\section*{Plasma destruction of C$_2$F$_6$ slowed by the fluorine it releases}

\paragraph{1. On the statement and its symbols.}
A gas enters a plasma with a number density $n_0$ of C$_2$F$_6$ and leaves it with the density $n$. Each destroyed molecule leaves fluorine in the gas, and this fluorine can rebuild the parent molecule from its first fragment. Under the premises of comment 2 the two densities obey
\begin{equation}\label{eq:law}
(1+gn_0)\ln\frac{n_0}{n}-g\,(n_0-n)=\frac{\mathrm{SIE}}{\beta}.
\end{equation}
Here SIE is the specific input energy, the absorbed power divided by the volume flow. The constant $\beta$ is an energy per volume that sets the scale of dissociation, and the constant $g$ is a volume that measures the inhibition. All densities and volumes refer to the gas at the temperature and pressure of the reaction zone. We abbreviate
\begin{equation}\label{eq:defs}
x=\frac{n}{n_0},\qquad L=\ln\frac{1}{x},\qquad G=gn_0,\qquad \Theta=\frac{\mathrm{SIE}}{\beta}.
\end{equation}
The destruction efficiency is $1-x$. The letters $n$, $x$ and $L$ serve both for values along the reactor and for values at its outlet.

\paragraph{2. On the premises.}
The law belongs to a model defined by five premises, which are also its range of validity.

(i) The gas moves in steady plug flow, without mixing along the axis, through a volume $V$ at constant temperature and constant volume flow $Q$. The power $P$ is absorbed uniformly, with the density $q=P/V$.

(ii) The plasma dissociates the parent at the rate $wn$ per volume, where $w=q/\beta$. The constant $\beta$ is independent of the power and of the composition.

(iii) The chemistry consists of three steps with mass-action rates:
\begin{align}
\mathrm{C_2F_6}&\longrightarrow\mathrm{C_2F_5}+\mathrm{F}, &&\text{rate } wn,\label{eq:r1}\\
\mathrm{C_2F_5}+\mathrm{F}&\longrightarrow\mathrm{C_2F_6}, &&\text{rate } k_r rf,\label{eq:r2}\\
\mathrm{C_2F_5}+\mathrm{S}&\longrightarrow\text{products}+(\nu-1)\,\mathrm{F}, &&\text{rate } k_s sr.\label{eq:r3}
\end{align}
The densities of the fragment C$_2$F$_5$, of free fluorine and of the scavenger S are $r$, $f$ and $s$. The coefficients $k_r$ and $k_s$ are constant effective second-order coefficients at the given pressure. The products are inert, and $\nu\ge1$ is the number of fluorine atoms set free by steps \eqref{eq:r1} and \eqref{eq:r3} together. The scavenger acts on the fragment, and free fluorine has no sink besides step \eqref{eq:r2}. At the inlet $r=f=0$.

(iv) The scavenger density is held constant, so that $\kappa=k_s s$ is a constant rate.

(v) The fragment is short-lived: we take the limit $\varepsilon=w/\kappa\to0$ at fixed $G$ and $\Theta$.

\paragraph{3. On replacing time by energy.}
By premise (i) a parcel of gas behaves as a closed batch of constant volume, and it stays in the plasma for the time $\tau=V/Q$. After a time $t$ it has received the energy $qt$ per volume. By premise (ii) the dimensionless time $\theta=wt$ equals this energy divided by $\beta$, and at the outlet it reaches
\begin{equation}\label{eq:sie}
w\tau=\frac{P}{V\beta}\,\frac{V}{Q}=\frac{P}{Q\beta}=\frac{\mathrm{SIE}}{\beta}=\Theta .
\end{equation}
The volume has cancelled. With the total gas density $N$ at the inlet of the reaction zone, the molecular throughput $\Phi=NQ$ and the energy per gas molecule $e_\beta=\beta/N$, the same quantity is
\begin{equation}\label{eq:Pb}
\Theta=\frac{P}{P_\beta},\qquad P_\beta=Q\beta=\Phi e_\beta .
\end{equation}
Referring SIE and $\beta$ to a standard volume multiplies both by the same factor and leaves $\Theta$ unchanged. Without step \eqref{eq:r2} the parent obeys $dn/dt=-wn$, so that $x=e^{-\Theta}$. Thus $\beta$ is the input energy per volume that lowers the density by the factor $e$ in the absence of inhibition.

\paragraph{4. On why the fluorine density follows the amount destroyed.}
The three steps give the rate equations
\begin{align}
\frac{dn}{dt}&=-wn+k_r rf,\label{eq:n}\\
\frac{dr}{dt}&=wn-k_r rf-\kappa r,\label{eq:r}\\
\frac{df}{dt}&=wn-k_r rf+(\nu-1)\kappa r.\label{eq:f}
\end{align}
Multiply \eqref{eq:n} by $\nu$ and \eqref{eq:r} by $\nu-1$, and add both to \eqref{eq:f}. The combination $wn-k_r rf$ acquires the coefficient $-\nu+(\nu-1)+1=0$, and the two terms in $\kappa r$ cancel. Hence $f+\nu n+(\nu-1)r$ is constant along the flow and keeps its inlet value $\nu n_0$:
\begin{equation}\label{eq:balance}
f=\nu\,(n_0-n)-(\nu-1)\,r .
\end{equation}
The last term accounts for fragments that have been formed but have not yet released their further $\nu-1$ atoms. This balance does not use premise (v).

Every loss term in the rate equations is proportional to the density that it removes, so no density becomes negative. The sum of \eqref{eq:n} and \eqref{eq:r} is $d(n+r)/dt=-\kappa r\le0$. Therefore $n+r\le n_0$, and in particular $x\le1$.

\paragraph{5. On eliminating the fragment.}
Define the inhibition constant and a scaled fragment density by
\begin{equation}\label{eq:g}
g=\frac{\nu k_r}{k_s s},\qquad \rho=\frac{r}{\varepsilon n_0}.
\end{equation}
By \eqref{eq:balance}, the ratio of the rate of step \eqref{eq:r2} to that of step \eqref{eq:r3} is
\begin{equation}\label{eq:H}
H=\frac{k_r f}{\kappa}=G\left[1-x-\left(1-\frac1\nu\right)\varepsilon\rho\right],
\end{equation}
and $H\ge0$ because $f\ge0$. Dividing \eqref{eq:n} and \eqref{eq:r} by $wn_0$ gives
\begin{equation}\label{eq:scaled}
\frac{dx}{d\theta}=-x+H\rho,\qquad
\varepsilon\,\frac{d\rho}{d\theta}=x-(1+H)\,\rho .
\end{equation}
Since $x\le1$ and $H\ge0$, the right side of the second equation is at most $1-\rho$. A solution that starts from $\rho=0$ therefore cannot cross $\rho=1$, which proves the bound
\begin{equation}\label{eq:bound}
r\le\varepsilon n_0 .
\end{equation}
The last term in \eqref{eq:H} consequently vanishes with $\varepsilon$, and $H$ tends to $G(1-x)=g(n_0-n)$.

Tikhonov's theorem allows a fast variable to be replaced by the root of its own equation, provided that the right sides are smooth and that this root is isolated, is asymptotically stable uniformly in the slow variable, and attracts the initial value when the slow variable is held fixed. At fixed $x$ and with $H=G(1-x)$, the second equation of \eqref{eq:scaled} is linear in $\rho$, and the coefficient of $\rho$ is at most $-1$. It has a single root, and for all $0\le x\le1$ every deviation from this root decays at least as fast as $e^{-\theta/\varepsilon}$, so the conditions are met. For $\varepsilon\to0$ and any finite $\theta>0$,
\begin{equation}\label{eq:rho}
\rho=\frac{x}{1+G(1-x)} .
\end{equation}
Insert this in the first equation of \eqref{eq:scaled} and use $-1+H/(1+H)=-1/(1+H)$:
\begin{equation}\label{eq:ode}
\frac{dx}{d\theta}=-\frac{x}{1+G(1-x)},\qquad\text{that is,}\qquad
\frac{dn}{dt}=-\frac{wn}{1+g(n_0-n)} .
\end{equation}

\paragraph{6. On the meaning of the denominator.}
A fragment returns to the parent at the rate $k_r f$ and is scavenged at the rate $\kappa$. The probability that it is scavenged is
\begin{equation}\label{eq:branch}
\frac{\kappa}{\kappa+k_r f}=\frac{1}{1+g(n_0-n)} .
\end{equation}
Equation \eqref{eq:ode} is thus the gross dissociation rate multiplied by the probability that a dissociation is not undone. The fluorine leaves $w$ unchanged and acts on this probability.

Both fates of the fragment are of first order in $r$, so the probability does not contain $r$ and does not recover when fragments become scarce. It falls from $1$ at the inlet to $1/(1+G)$ as $n\to0$, where the fluorine density approaches $\nu n_0$. The last molecules are destroyed in the fluorine left by all the earlier ones, and this is how the inlet density enters the final rate.

\paragraph{7. On the integration and the sign of the linear term.}
Separate the variables in \eqref{eq:ode} and integrate from the inlet, where $x=1$ and $\theta=0$, to the outlet:
\begin{equation}\label{eq:int}
\Theta=\int_x^1\frac{1+G(1-y)}{y}\,dy
=\int_x^1\left(\frac{1+G}{y}-G\right)dy .
\end{equation}
The two terms give
\begin{equation}\label{eq:scaledlaw}
\Theta=(1+G)\,L-G\,(1-x).
\end{equation}
With the definitions \eqref{eq:defs} this is the law \eqref{eq:law}.

The first term is the energy that would be needed if the final fluorine density $\nu n_0$ were present from the inlet onward. The second term subtracts the energy saved because the fluorine has to build up first. Its negative sign does not make the process cheaper than the uninhibited one, as a regrouping shows:
\begin{equation}\label{eq:split}
\Theta=L+G\,(L-1+x).
\end{equation}
The bracket equals $L-1+e^{-L}$, which is positive for $L>0$ because $e^{-L}$ lies above its tangent $1-L$. It is also smaller than $L$, because $x<1$. For $G>0$ and $\Theta>0$ it follows that $L<\Theta<(1+G)L$, or
\begin{equation}\label{eq:between}
e^{-\Theta}<x<e^{-\Theta/(1+G)} .
\end{equation}

\paragraph{8. On the initial and the final slope.}
Put $x=e^{-L}$ in \eqref{eq:scaledlaw} and differentiate. The result $d\Theta/dL=1+G(1-x)$ is at least $1$, so $\Theta$ increases without bound with $L$, and each input energy belongs to one outlet density. Inverting the derivative and differentiating once more gives
\begin{equation}\label{eq:slope}
\frac{dL}{d\Theta}=\frac{1}{1+G(1-x)},\qquad
\frac{d^2L}{d\Theta^2}=-\frac{Gx}{[1+G(1-x)]^3}.
\end{equation}
For $G>0$ the graph of $\ln(n_0/n)$ against SIE therefore rises and is concave. Its limiting slopes are
\begin{equation}\label{eq:limits}
\frac{d\ln(n_0/n)}{d\,\mathrm{SIE}}\longrightarrow
\begin{cases}
\dfrac{1}{\beta}, & \mathrm{SIE}\to0,\\[2ex]
\dfrac{1}{\beta\,(1+gn_0)}, & \mathrm{SIE}\to\infty .
\end{cases}
\end{equation}
The final exponential slope is weakened by the factor $1+gn_0$. It remains positive, so the model has no residual density that more energy could not remove. By \eqref{eq:scaledlaw}, a further tenfold reduction from $x$ to $x/10$ costs
\begin{equation}\label{eq:decade}
\Delta\Theta=(1+G)\ln10-\frac{9}{10}\,Gx .
\end{equation}
Each decade costs more than the one before it, and the cost tends to $(1+G)\ln10$.

\paragraph{9. On the prefactor of the tail and the explicit solution.}
Solve \eqref{eq:scaledlaw} for the logarithm and exponentiate:
\begin{equation}\label{eq:tail}
x=x_\infty\exp\!\left(\frac{Gx}{1+G}\right),\qquad
x_\infty=\exp\!\left(-\frac{\Theta+G}{1+G}\right).
\end{equation}
The function $x_\infty$ is the exponential tail. For $G>0$ it lies below $x$, and $\ln(x/x_\infty)=Gx/(1+G)$ is smaller than the surviving fraction $x$ itself. Extended back to $\Theta=0$, the tail starts from $e^{-G/(1+G)}$ and not from $1$. On the graph of $L$ against SIE, the asymptote thus has the intercept $G/(1+G)$, which fixes $G$, and its slope then fixes $\beta$.

To obtain $x$ explicitly for $G>0$, set $z=-Gx/(1+G)$. Equation \eqref{eq:tail} becomes $ze^z=-Gx_\infty/(1+G)$. The Lambert function $W$ is the inverse of $ze^z$, and it has two real branches for a negative argument above $-1/e$. Since $0<x\le1$, the value of $z$ lies between $-1$ and $0$, which selects the principal branch $W_0$:
\begin{equation}\label{eq:lambert}
x=-\frac{1+G}{G}\,W_0\!\left(-\frac{G}{1+G}\,x_\infty\right).
\end{equation}
The other branch has $z\le-1$ and would give $x\ge(1+G)/G>1$, contrary to comment 4.

\paragraph{10. On the order of the two limits.}
Comment 5 takes $\varepsilon\to0$ at finite $\theta$, whereas the final slope concerns $\theta\to\infty$. The slope can also be found at finite $\varepsilon$. Near the final state $x=\rho=0$, the products $H\rho$ in \eqref{eq:scaled} reduce to $G\rho$ in first order, which leaves the linear system
\begin{equation}\label{eq:linear}
\frac{dx}{d\theta}=-x+G\rho,\qquad
\varepsilon\,\frac{d\rho}{d\theta}=x-(1+G)\,\rho .
\end{equation}
A solution proportional to $e^{-\sigma\theta}$ requires $(1-\sigma)(1+G-\varepsilon\sigma)=G$, or
\begin{equation}\label{eq:quad}
\varepsilon\sigma^2-(1+G+\varepsilon)\,\sigma+1=0 .
\end{equation}
For $G>0$ the discriminant exceeds $(1-\varepsilon)^2$, and the sum and the product of the roots are positive. Both roots are therefore real and positive, and the smaller one governs the late decay:
\begin{equation}\label{eq:sigma}
\sigma=\frac{2}{1+G+\varepsilon+\sqrt{(1+G+\varepsilon)^2-4\varepsilon}}
=\frac{1}{1+G}-\frac{\varepsilon G}{(1+G)^3}+O(\varepsilon^2).
\end{equation}
The two orders of the limits give the same slope. A finite lifetime of the fragment lowers it by the fraction $\varepsilon G/(1+G)^2$ in first order.

\paragraph{11. On the apparent energy scale and on dilution.}
If one outlet reading is described by a plain exponential, $x=\exp(-\mathrm{SIE}/\beta_{\mathrm{app}})$, then \eqref{eq:split} gives
\begin{equation}\label{eq:app}
\frac{\beta_{\mathrm{app}}}{\beta}=\frac{\Theta}{L}=1+G\left(1-\frac{1-x}{L}\right).
\end{equation}
This ratio depends on the inlet density and on the efficiency reached. It is the mean of the increasing function $d\Theta/dL$ between $0$ and $L$, so it rises from $1$ towards $1+G$. A plain exponential matched at a low efficiency therefore underestimates the energy needed for a higher one.

Now dilute the feed by a factor $D>1$ at a fixed throughput $n_0Q$ of C$_2$F$_6$, with a diluent that leaves $s$, $\beta$ and the rate coefficients unchanged. Then $Q$ becomes $DQ$ and $G$ becomes $G/D$. By \eqref{eq:Pb} and \eqref{eq:split}, the power needed for the same surviving fraction is
\begin{equation}\label{eq:dilute}
P=P_\beta\,\bigl[\,DL+G\,(L-1+x)\,\bigr],
\end{equation}
where $P_\beta$ and $G$ keep their undiluted values. Dilution lowers the required SIE, but it raises the required power by $(D-1)P_\beta L$. The part of the power that is spent on inhibition does not change. By \eqref{eq:g}, that part is lowered by raising the scavenger density, to which it is inversely proportional.

\paragraph{12. On what the constant scavenger level contributes.}
Replace premise (iv) by the condition that the scavenger enters with the density $s_0$ and is not replenished. Step \eqref{eq:r3} consumes one scavenger molecule per destroyed parent, so in the limit (v) we have $s=s_0[1-\mu(1-x)]$ with $\mu=n_0/s_0$. Take $\mu<1$ and evaluate $G$ with $s_0$. The rate ratio in \eqref{eq:branch} is now $k_rf/(k_ss)=G(1-x)/[1-\mu(1-x)]$, and \eqref{eq:int} becomes
\begin{equation}\label{eq:intmu}
\Theta_\mu=\int_x^1\left[\frac1y+\frac{G\,(1-y)}{y\,(1-\mu+\mu y)}\right]dy .
\end{equation}
The partial fractions
\begin{equation}
\frac{1-y}{y\,(1-\mu+\mu y)}=\frac{1}{1-\mu}\left(\frac1y-\frac{1}{1-\mu+\mu y}\right)
\end{equation}
lead to
\begin{equation}\label{eq:mu}
\Theta_\mu=L+\frac{G}{1-\mu}\left[L+\frac{1}{\mu}\ln\bigl(1-\mu(1-x)\bigr)\right].
\end{equation}
For $\mu\to0$ the last term in the bracket tends to $-(1-x)$, and \eqref{eq:split} is recovered. Premise (iv) is thus the limit of a large excess of scavenger. At finite $\mu$ the coefficient of $L$ shows that the final slope is weakened by $1+G/(1-\mu)$, which is the factor of comment 8 evaluated with the scavenger density that remains at the end.

\paragraph{13. A numerical illustration.}
A microwave plasma at 100 kPa treats a throughput of $\Phi=10^{22}$ molecules per second. The feed contains 2\,\% C$_2$F$_6$ and 20\,\% O$_2$ in a carrier that takes no part in the chemistry. Oxygen is the scavenger, and we assume for step \eqref{eq:r3} the balanced model reaction
\begin{equation}
\mathrm{C_2F_5}+\mathrm{O_2}\longrightarrow2\,\mathrm{COF_2}+\mathrm{F},
\end{equation}
so that $\nu=2$. The other assumed parameters are a gas temperature of $T=2000$ K, a plasma volume of $V=50$ cm$^3$, an energy scale of $e_\beta=0.1$ eV per gas molecule, and the coefficients $k_r=2 \times 10^{-11}$ cm$^3$/s and $k_s=10^{-12}$ cm$^3$/s. All the results below are those of this model.

The ideal gas law, with the pressure $p$ and the Boltzmann constant $k_B$, gives $N=p/(k_BT)=3.62 \times 10^{18}$ cm$^{-3}$. Hence $n_0=7.24 \times 10^{16}$ cm$^{-3}$, $\beta=0.0580$ J/cm$^3$ and $\tau=18.1$ ms. Equation \eqref{eq:g} gives $g=5.52 \times 10^{-17}$ cm$^3$ and $G=4$, so the final slope is weakened by the factor $5$. The power scale is $P_\beta=160$ W. Equations \eqref{eq:Pb}, \eqref{eq:scaledlaw} and \eqref{eq:app} then give the following values.

\begin{center}
\begin{tabular}{ccccc}
\hline
Efficiency (\%) & $\Theta$ & $P$ (kW) & $P$ for $g=0$ (kW) & $\beta_{\mathrm{app}}/\beta$\\
\hline
50.0 & 1.47 & 0.235 & 0.111 & 2.11\\
90.0 & 7.91 & 1.27 & 0.369 & 3.44\\
99.0 & 19.1 & 3.05 & 0.738 & 4.14\\
99.9 & 30.5 & 4.89 & 1.11 & 4.42\\
\hline
\end{tabular}
\end{center}

The first three decades of removal cost 1.27, 1.79 and 1.84 kW. They approach the limit of 1.84 kW given by \eqref{eq:decade}, whereas each decade would cost 0.369 kW without inhibition. For an efficiency of 99\,\%, dilution by the factor $D=2$ raises the required power from 3.05 to 3.79 kW by \eqref{eq:dilute}. If the undiluted feed is used and its oxygen is not replenished, then $\mu=0.10$ and \eqref{eq:mu} gives 3.27 kW.

Finally, fix the absorbed power at 3 kW, with the undiluted feed and a constant oxygen level. Then $\mathrm{SIE}=1.09$ J/cm$^3$ and $\Theta=18.7$. The parameter of premise (v) is $\varepsilon=0.0014$, so by \eqref{eq:bound} the fragments hold less than one percent of the inlet C$_2$F$_6$, and by \eqref{eq:sigma} their finite lifetime lowers the final slope by 0.023\,\%. Equation \eqref{eq:lambert} gives a surviving fraction of 1.07\,\%, and the tail \eqref{eq:tail} gives 1.06\,\%. Without inhibition the same power would leave a fraction of $7.4 \times 10^{-9}$; with the accumulated fluorine the destruction efficiency is 98.9\,\%.

The plot below shows the power needed to reach a surviving fraction $x$, for the undiluted values $G=4$ and $P_\beta=160$ W, with the power of 3 kW marked. Near $x=1$ the curve of \eqref{eq:scaledlaw} follows the uninhibited line, but as fluorine accumulates it steepens until each decade costs 5 times as much. Oxygen that is not replenished ($\mu=0.10$) raises the power further by \eqref{eq:mu}, and so does dilution by the factor $D=2$, by \eqref{eq:dilute}.

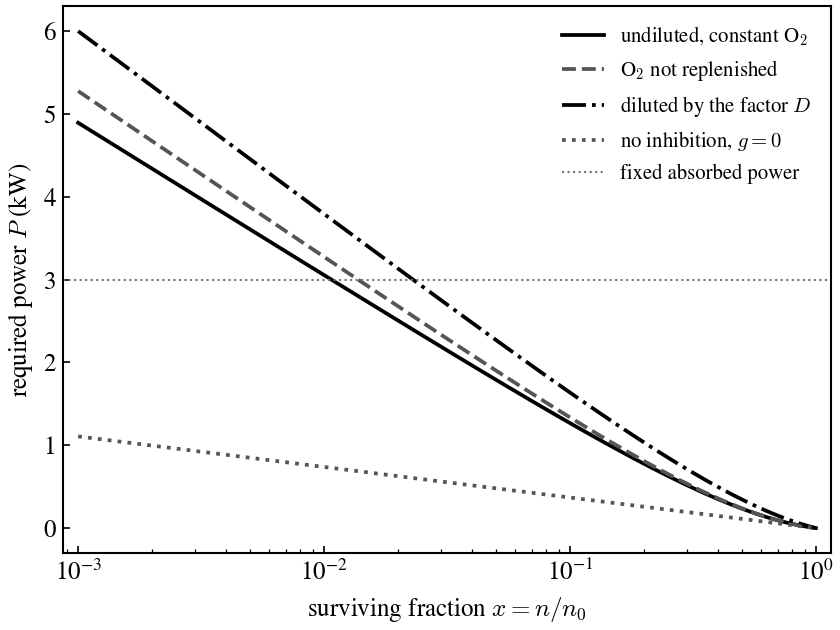

